\section*{Why does a stacking-fault loop shrink almost linearly in time, and where does that stop?}

\subsection*{Question}

I am modelling a circular extrinsic stacking fault that has formed around an oxygen precipitate in Czochralski silicon. Its radius is $r_0=5\,\mu$m, and it is annealed at $T=1373$ K while the self-interstitial concentration far away is held at its equilibrium value. The climb law I want to use is
\begin{equation}\label{eq:law}
\frac{dr}{dt}=\frac{2\pi D_I\,(C_\infty-C_F)}{n_F\ln(8r/r_c)} ,
\end{equation}
where $D_I$ is the interstitial diffusivity, $C_\infty$ the distant concentration, $C_F$ the concentration in equilibrium with the fault, $n_F$ the number of extra atoms per unit fault area, and $r_c$ the core radius of the bounding dislocation.

Why does the radius enter through nothing but a logarithm? How close to linear is $r(t)$? And at what sizes do line tension, the core, the precipitate, a surface or other loops change the answer?

\subsection*{Answer}

Equation \eqref{eq:law} is the limit in which the ring is thin, the diffusion field is steady, attachment at the core is fast, line tension contributes little to the driving force, and other sources and sinks are far away. Each condition has its own small parameter and its own leading correction.

\subsubsection*{Model and conventions}

Take self-interstitials as the sole mobile defect. They form an ideal dilute solution with mean number density $C$, diffuse with a constant isotropic $D_I$, and do not drift in the stress field of the loop. They cross the fault plane freely and are absorbed or emitted at the dislocation, a tube of radius $r_c$ around a circle of radius $r$. Positive $dr/dt$ means growth. I restrict the radius to $r\ge 10\,r_c$ and write
\begin{equation}
L=\ln(8r/r_c),
\end{equation}
with $L_0$ for its value at $r_0$. If the loop absorbs $I$ atoms per unit time, conservation of atoms gives $I=2\pi r n_F\,dr/dt$.

The loop is a Frank loop on a $\{111\}$ plane of the diamond lattice, with Burgers vector $b=a/\sqrt3$ normal to that plane. The volume per atom is $a^3/8$, so $n_F=8b/a^3$. The assumed parameters are the lattice constant $a=0.54$ nm, the core radius $r_c=0.5$ nm, the fault energy $\gamma=0.06$ J/m$^2$, the diffusivity $D_I=100\,\mu\mathrm{m}^2$/s and the equilibrium concentration $C_{\rm eq}=100\,\mu\mathrm{m}^{-3}$. They give $n_F=15.8$ nm$^{-2}$ and $L_0=11.3$. All the numerical results below belong to this model.

\subsubsection*{Dimensional analysis}

Let the tube be held at a concentration $C_L$, and put $\Delta C=C_\infty-C_L$. The six quantities $dr/dt$, $D_I$, $\Delta C$, $n_F$, $r$ and $r_c$ involve three dimensions: length, time and number of atoms. They form three groups, so once the initial transient has passed,
\begin{equation}
\frac{dr}{dt}=\frac{D_I\,\Delta C}{n_F}\;f\!\left(\frac{r}{r_c},\frac{r\,\Delta C}{n_F}\right).
\end{equation}
The magnitude of the second argument, multiplied by $f$, is the ratio of the diffusion time $r^2/D_I$ to the climb time $r/|dr/dt|$. When this ratio is small the field is steady. A steady current is proportional to $\Delta C$ and does not contain $n_F$, so the second argument drops out.

At fixed $\Delta C$, the speed then depends on size through $r/r_c$ alone. A finite nonzero limit of $f$ for a thin ring would make $r(t)$ a straight line. To find how $f$ behaves we need the field.

\subsubsection*{The thin ring}

A ring that absorbs $I$ uniformly along its length lowers the concentration by $I/(4\pi D_I)$ times the ring average of $1/R$, where $R$ is the distance from the field point. Let $R_-$ and $R_+$ be the least and greatest of these distances. The average is $\frac{2}{\pi R_+}\,K(m)$, where $K$ is the complete elliptic integral of the first kind with parameter $m=1-R_-^2/R_+^2$.

On the tube, $R_-=r_c$ and $R_+^2=4r^2+4rr_c\cos\theta+r_c^2$, with $\theta$ measured around the tube from the outward radial direction. Using $K\simeq\ln(4R_+/R_-)$ for $m\to1$ and expanding in $\epsilon=r_c/r$ gives
\begin{equation}
C_\infty-C=\frac{I}{4\pi^2D_I r}\left[L-\frac{\epsilon}{2}(L-1)\cos\theta+O(\epsilon^2L)\right].
\end{equation}
By the maximum principle, the current to a tube at uniform concentration lies between the values obtained from the largest and smallest values of the bracket. To first order, the relative error of replacing the bracket by $L$ is therefore below $\epsilon/2$, which is at most $1/20$ in our range. Hence
\begin{equation}\label{eq:ring}
I=\frac{4\pi^2 rD_I\,\Delta C}{L},\qquad
\frac{dr}{dt}=\frac{2\pi D_I\,\Delta C}{n_FL},
\end{equation}
and $f=2\pi/L$. The factor $r$ in the current cancels against the perimeter over which the atoms are spread. The logarithm remains because at distances between $r_c$ and $r$ the field is that of a straight line sink, which varies as $\ln R_-$.

\subsubsection*{The concentration that the loop imposes}

Take the energy of the loop as that of the fault plus that of a prismatic dislocation ring in an isotropic medium:
\begin{equation}
E=\pi r^2\gamma+2\pi rA\,(L-1),\qquad A=\frac{Gb^2}{4\pi(1-\nu)} .
\end{equation}
Here $G$ is the shear modulus and $\nu$ is Poisson's ratio. The core energy is absorbed in the elastic cutoff, which the model sets equal to $r_c$.

The loop holds $\pi r^2n_F$ atoms, so adding one costs $(\gamma+AL/r)/n_F$. Local equilibrium equates this to the chemical potential $k_BT\ln(C_L/C_{\rm eq})$, which gives
\begin{equation}
C_L=C_Fe^{h},\quad C_F=C_{\rm eq}e^{g},\quad
g=\frac{\gamma}{n_Fk_BT},\quad h=\frac{\ell L}{r},\quad \ell=\frac{A}{n_Fk_BT}.
\end{equation}
Define a speed $w=2\pi D_IC_F/n_F$ and an undersaturation $\delta=1-C_\infty/C_F$. Then \eqref{eq:ring} becomes
\begin{equation}\label{eq:full}
\frac{dr}{dt}=-\frac{w}{L}\left(\delta+e^{h}-1\right),
\end{equation}
and \eqref{eq:law} is its limit $h\to0$.

For silicon I use the compiled values $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018, temperature not stated), and assume that they hold at the anneal temperature. The Voigt average is $G=(C_{11}-C_{12}+3C_{44})/5=68.0$ GPa. With the bulk modulus $B=(C_{11}+2C_{12})/3$, it gives $\nu=(3B-2G)/(6B+2G)=0.218$. It follows that $\ell=2.24$ nm, $g=0.200$ and $w=4.84$ nm/s. Your condition $C_\infty=C_{\rm eq}$ means $\delta=1-e^{-g}=0.181$.

\subsubsection*{How linear is the shrinkage?}

Set $h=0$, take $\delta>0$ and write $u=w\delta$. Since $L$ is the derivative of $r(L-1)$, the equation $L\,dr=-u\,dt$ integrates to
\begin{equation}\label{eq:time}
r\,(L-1)=u\,(t_0-t),\qquad t_0=\frac{r_0(L_0-1)}{u}.
\end{equation}
Here $t_0$ is the lifetime extrapolated to zero radius. In terms of $x=r/r_0$ and $\tau=t/t_0$, the same relation reads
\begin{equation}
x=1-\tau-\frac{x\ln x}{L_0-1}.
\end{equation}
The small parameter is thus $1/(L_0-1)$, and the leading correction to the straight line follows from putting $x=1-\tau$ in the last term. That term is positive, so the curve lies above the chord joining its end points. The gap is greatest at $x=1/e$, where it equals $1/[e(L_0-1)]$, or 3.58\% of the initial radius for your loop.

The lifetime scales with the local exponent $d\ln t_0/d\ln r_0=L_0/(L_0-1)=1.10$. The numbers are $u=0.877$ nm/s, an initial speed $u/L_0=0.0777$ nm/s and $t_0=16.3$ h. The diffusion time $r_0^2/D_I$ is 0.25 s against a climb time of 17.9 h, so the premise of a steady field is met. For $\delta<0$ the same integral makes $r(L-1)$ increase at the constant rate $w|\delta|$.

\subsubsection*{Small and large fault energy}

For $C_\infty=C_{\rm eq}$ the rate constant is $u=(2\pi D_IC_{\rm eq}/n_F)(e^g-1)$, with the limits
\begin{equation}
u=\begin{cases}
\dfrac{2\pi D_IC_{\rm eq}\,\gamma}{n_F^2k_BT}\left(1+\dfrac g2+\dots\right), & g\ll1,\\[\medskipamount]
\dfrac{2\pi D_IC_{\rm eq}}{n_F}\,e^{g}\left(1-e^{-g}\right), & g\gg1 .
\end{cases}
\end{equation}
The crossover $g=1$ lies at $\gamma=n_Fk_BT=0.300$ J/m$^2$. The model loop is on the small-$g$ side, with a leading correction of 10\%.

Suppose that $D_IC_{\rm eq}\propto e^{-Q/k_BT}$, with $\gamma$ and $n_F$ independent of temperature. Differentiating $-\ln u$ with respect to $1/k_BT$ gives the apparent activation energy
\begin{equation}
Q_{\rm app}=Q-\frac{\gamma/n_F}{1-e^{-g}} .
\end{equation}
It tends to $Q-k_BT(1+g/2)$ for small $g$ and to $Q-\gamma/n_F$ for large $g$. Here it lies 0.131 eV below $Q$.

\subsubsection*{Small and large loops: line tension}

The parameter $h$ decreases with $r$ throughout our range, because $L>1$. The two driving terms in \eqref{eq:full} have equal magnitude when $e^h-1=|\delta|$, that is, at the radius
\begin{equation}\label{eq:star}
r_*=\frac{\ell L_*}{\ln(1+|\delta|)},\qquad L_*=\ln(8r_*/r_c).
\end{equation}
For small $|\delta|$ this is $(\ell L_*/|\delta|)(1+|\delta|/2+\dots)$, so the crossover moves to large radii as $C_\infty$ approaches $C_F$.

For $\delta>0$, $r_*$ is the radius at which the loop shrinks twice as fast as \eqref{eq:law} predicts. Solving \eqref{eq:star} for your anneal gives $r_*=99.2$ nm.

For $\delta<0$, $r_*$ is an unstable critical radius: smaller loops shrink and larger ones grow. Growth thus requires $C_\infty/C_{\rm eq}>e^g=1.22$. If interstitial injection by oxidation holds this ratio at 2, the critical radius is 27.7 nm, and a loop of radius $r_0$ grows at 0.271 nm/s.

The following three regimes refer to $\delta\ge0$.

\emph{Large loops}, $h\ll\delta$. Expanding the exponential gives
\begin{equation}
\frac{dr}{dt}=-\frac{w\delta}{L}-\frac{w\ell}{r}+O\!\left(\frac{wh^2}{L}\right).
\end{equation}
In the second term the elastic logarithm has cancelled the diffusive one, since the model gives them the same cutoff. The lifetime is the integral of $L/[w(\delta+e^h-1)]$ over $r$, and for $r\gg r_*$ this integrand is $L/u-\ell L^2/(w\delta^2r)$. Integrating the correction from $r_*$ to $r_0$ with $dr/r=dL$ gives
\begin{equation}\label{eq:life}
t_{\rm life}=t_0-\frac{\ell\,(L_0^3-L_*^3)}{3w\delta^2}+O\!\left(\frac{r_*L_*}{u}\right).
\end{equation}
The remainder collects the region $r\lesssim r_*$ and the higher powers of $h$, whose integrals are dominated by their lower limit. The correction shown exceeds that order by a factor of order $\ln(r_0/r_*)$, because every decade of radius contributes to it.

For your loop, line tension raises the initial speed by 2.8\%, while \eqref{eq:life} shortens the lifetime by 8.3\%, to 14.93 h. Numerical integration of \eqref{eq:full} from $r_0$ down to $10\,r_c$ gives 14.99 h.

\emph{Intermediate loops}, $\delta\ll h\ll1$. Now the line tension leads:
\begin{equation}
\frac{dr}{dt}=-\frac{w\ell}{r}\left(1+\frac{\delta}{h}+\frac h2+\dots\right).
\end{equation}
At leading order $r^2$ falls at the constant rate $2w\ell=21.7$ nm$^2$/s, so the area is linear in time. The two corrections have a sum of at least $\sqrt{2\delta}$, reached at $h=\sqrt{2\delta}$. A distinct parabolic regime therefore needs $\sqrt{2\delta}\ll1$. For your anneal $\sqrt{2\delta}=0.60$, so the corrections exceed half of the leading term at every radius.

\emph{Small loops}, $h\gg1$. The speed is $(w/L)\,e^h\,[1-(1-\delta)e^{-h}]$, so the surroundings enter through an exponentially small correction. The crossover $h=1$ lies at $r=11.7$ nm, and $h$ reaches 1.96 at the smallest radius admitted.

The shrinkage speed \eqref{eq:full} follows the almost flat curve of \eqref{eq:law} for large loops, is twice that value at $r_*=99.2$ nm, and rises steeply at smaller radii. The figure shows both speeds from $10\,r_c$ to $r_0$, for $C_\infty=C_{\rm eq}$ and $T=1373$ K. The parabolic law $w\ell/r$, also drawn, stays well below the full speed throughout, so your anneal has no distinct parabolic regime.

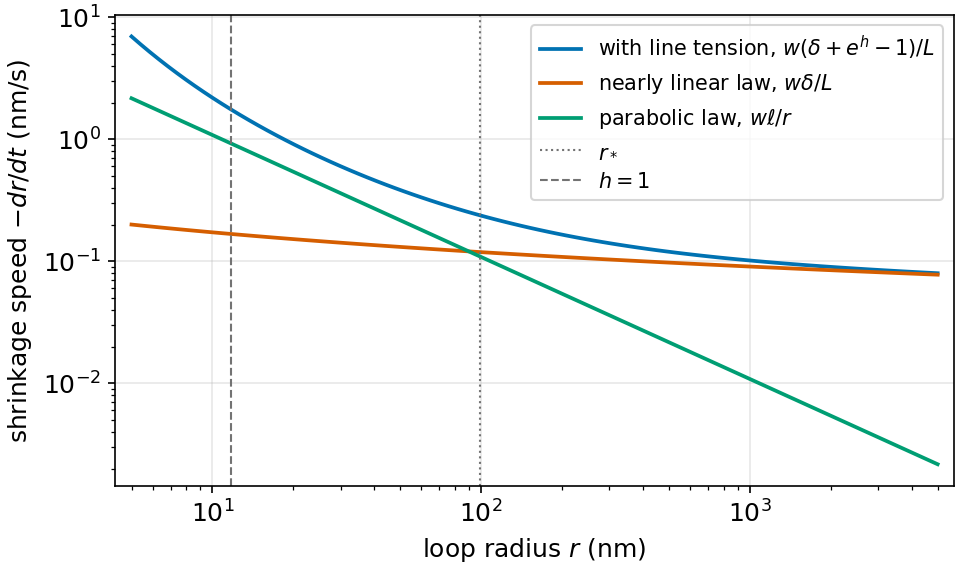

The table compares the shrinkage speeds for $C_\infty=C_{\rm eq}$.

\begin{center}
\begin{tabular}{ccccc}
$r$ (nm) & $L$ & $h$ & Eq.~\eqref{eq:law} (nm/s) & Eq.~\eqref{eq:full} (nm/s)\\ \hline
5000 & 11.3 & 0.00506 & 0.0777 & 0.0799\\
500 & 8.99 & 0.0403 & 0.0976 & 0.120\\
50 & 6.68 & 0.300 & 0.131 & 0.384\\
10 & 5.08 & 1.14 & 0.173 & 2.19
\end{tabular}
\end{center}

\subsubsection*{Fast and slow attachment at the core}

Replace local equilibrium by a current $\kappa(C_c-C_L)$ per unit length of dislocation, where $C_c$ is the concentration at the tube and $\kappa$ has the dimensions of a diffusivity. The drop $I/(2\pi r\kappa)$ at the core adds to the diffusive drop $IL/(4\pi^2rD_I)$, so
\begin{equation}
\frac{dr}{dt}=\frac{2\pi D_I\,\Delta C}{n_F(L+\Lambda)},\qquad \Lambda=\frac{2\pi D_I}{\kappa}.
\end{equation}
For $\Lambda\ll L$ the diffusion-limited speed is multiplied by $1-\Lambda/L$. For $\Lambda\gg L$ the speed is $(\kappa\,\Delta C/n_F)(1-L/\Lambda+\dots)$, whose leading term contains neither $D_I$ nor the logarithm.

The crossover $L=\Lambda$ lies at $r=(r_c/8)e^{\Lambda}$. Your loop passes through it if $\Lambda$ is between 4.38 and 11.3. If an attachment barrier $E_b$ is defined by $\kappa=2\pi D_Ie^{-E_b/k_BT}$, the crossover at $r_0$ corresponds to $E_b=k_BT\ln L_0=0.287$ eV.

For $h=0$, the greatest gap between $x(\tau)$ and its chord becomes $1/[e(L_0+\Lambda-1)]$. Slow attachment makes the curve straighter, so linear shrinkage does not by itself establish diffusion control. From here on I set $\Lambda=0$ again.

\subsubsection*{Weak and strong emission by the precipitate}

Model the precipitate as a point source at the centre of the loop, emitting $J$ interstitials per unit time. Every point of the ring is at distance $r$ from it, so by superposition $C_\infty$ is replaced by $C_\infty+J/(4\pi D_Ir)$:
\begin{equation}
\frac{dr}{dt}=\frac{w}{L}\left[\frac pr-\delta-\left(e^h-1\right)\right],\qquad p=\frac{J}{4\pi D_IC_F}.
\end{equation}
By \eqref{eq:ring}, the extra current is $\pi J/L$. The loop captures the fraction $\pi/L$ of the emission, which is 28\% at $r_0$.

The source term $p/r$ competes with $e^h-1>\ell L/r$. For $\delta\ge0$ the source therefore cannot produce growth unless $p>\ell L$, and this comparison separates weak from strong sources.

For a strong source, $p\gg\ell L$, with $h\ll1$, the equation becomes $rL\,dr/dt=w(p-\ell L-\delta r)$. While $\delta r\ll p$, the quantity $r^2(L-1/2)$ increases at the rate $2wp$, with a relative correction $-(\ell L+\delta r)/p$. For $\delta>0$, growth stops at
\begin{equation}
r_s=\frac{p-\ell L(r_s)}{\delta}.
\end{equation}
This radius is stable, since $p-\ell L-\delta r$ decreases with $r$.

A weak source multiplies the shrinkage speed of a large loop by $1-p/(\delta r)$. An assumed $J=300$ s$^{-1}$ gives $p=1.95$ nm, whereas $\ell L$ is at least 9.82 nm in our range. This source is weak at every admitted radius, and holding the loop at $r_0$ would take 476 times as much emission.

\subsubsection*{Transients, a surface and other loops}

Set $J=0$ for the moment. Each of these three effects changes the kernel $1/R$ near the loop to $1/R-1/R_0+\dots$, with a length $R_0\gg r$. The ring average of $1/R$ on the tube is $L/(\pi r)$, so the constant term replaces $L$ by $L-\pi r/R_0$ in \eqref{eq:ring}:
\begin{equation}\label{eq:far}
I=\frac{4\pi^2rD_I\,\Delta C}{L}\left(1+\frac{\pi r}{LR_0}+\dots\right).
\end{equation}
I take the three cases separately, each at $r=r_0$.

\emph{Switching on.} A constant point sink started at $t=0$ has the kernel $\mathrm{erfc}[R/(2\sqrt{D_It})]/R$. Expansion at small $R$ gives $R_0=\sqrt{\pi D_It}$. After 60 s the correction in \eqref{eq:far} is 1.0\%, and it decays as $t^{-1/2}$.

\emph{A surface.} A plane held at $C_\infty$, at a distance $z\gg r$ from the loop, is represented by an image of opposite sign at distance $2z$. Thus $R_0=2z$, and for $z=20\,\mu$m the correction is 3.5\%.

\emph{Other loops.} Treat equal loops of number density $N$ as a uniform absorbing medium. With the current \eqref{eq:ring} for each, the mean concentration obeys
\begin{equation}\label{eq:mean}
\frac{\partial C}{\partial t}=D_I\nabla^2C-\frac{D_I}{\lambda^2}\,(C-C_L),\qquad
\lambda^{-2}=\frac{4\pi^2rN}{L}.
\end{equation}
The steady kernel is $e^{-R/\lambda}/R$, so $R_0=\lambda$. The condition $r\ll\lambda$ amounts to $Nr^3\ll L/(4\pi^2)$. An assumed spacing $N^{-1/3}=50\,\mu$m gives $\lambda=84.6\,\mu$m and a correction of 1.6\%.

The other loops also set the concentration that plays the part of $C_\infty$. Below a surface held at $C_{\rm eq}$, and while the radii are still equal, the steady solution of \eqref{eq:mean} is
\begin{equation}
C-C_L=(C_{\rm eq}-C_L)\,e^{-z/\lambda}.
\end{equation}
The driving force is reduced by $1-z/\lambda$ at small depth and exponentially beyond the crossover $z=\lambda$. The factor is 0.79 at 20 $\mu$m and 0.029 at 300 $\mu$m. At depths much greater than $\lambda$, the concentration relaxes to $C_L$ in the time $\lambda^2/D_I=71$ s, and the shrinkage of equal loops stops.

If each of these deep loops has a precipitate emitting $J$, conservation of atoms gives $d(C+N\pi r^2n_F)/dt=NJ$. At $r_0$ the free concentration $C_F$ is 1.2\% of the concentration $N\pi r^2n_F$ stored in faults. Dropping the change in the free part gives
\begin{equation}
r^2=r_0^2+\frac{Jt}{\pi n_F},
\end{equation}
with $J/(\pi n_F)=6.03$ nm$^2$/s. This growth is limited by supply and is independent of $D_I$.

\subsubsection*{Range of the linear law}

Within the model, \eqref{eq:law} and its integral \eqref{eq:time} describe shrinkage when $\delta>0$, the field is steady, $\Lambda\ll L$, and
\begin{equation}
\max\left(r_c,\;r_*,\;p/\delta\right)\ll r\ll R_0 .
\end{equation}
In a population of loops, fixing $C_\infty$ by a surface requires $z\ll\lambda$ as well. For your anneal the three lower scales are 0.5 nm, 99.2 nm and 10.8 nm, so line tension sets the lower end of the range. An isolated loop at fixed $C_\infty=C_{\rm eq}$, with $J=0$, shrinks from 5 $\mu$m to $10\,r_c$ in 15.0 h and spends 99.6\% of that time at radii above $r_*$.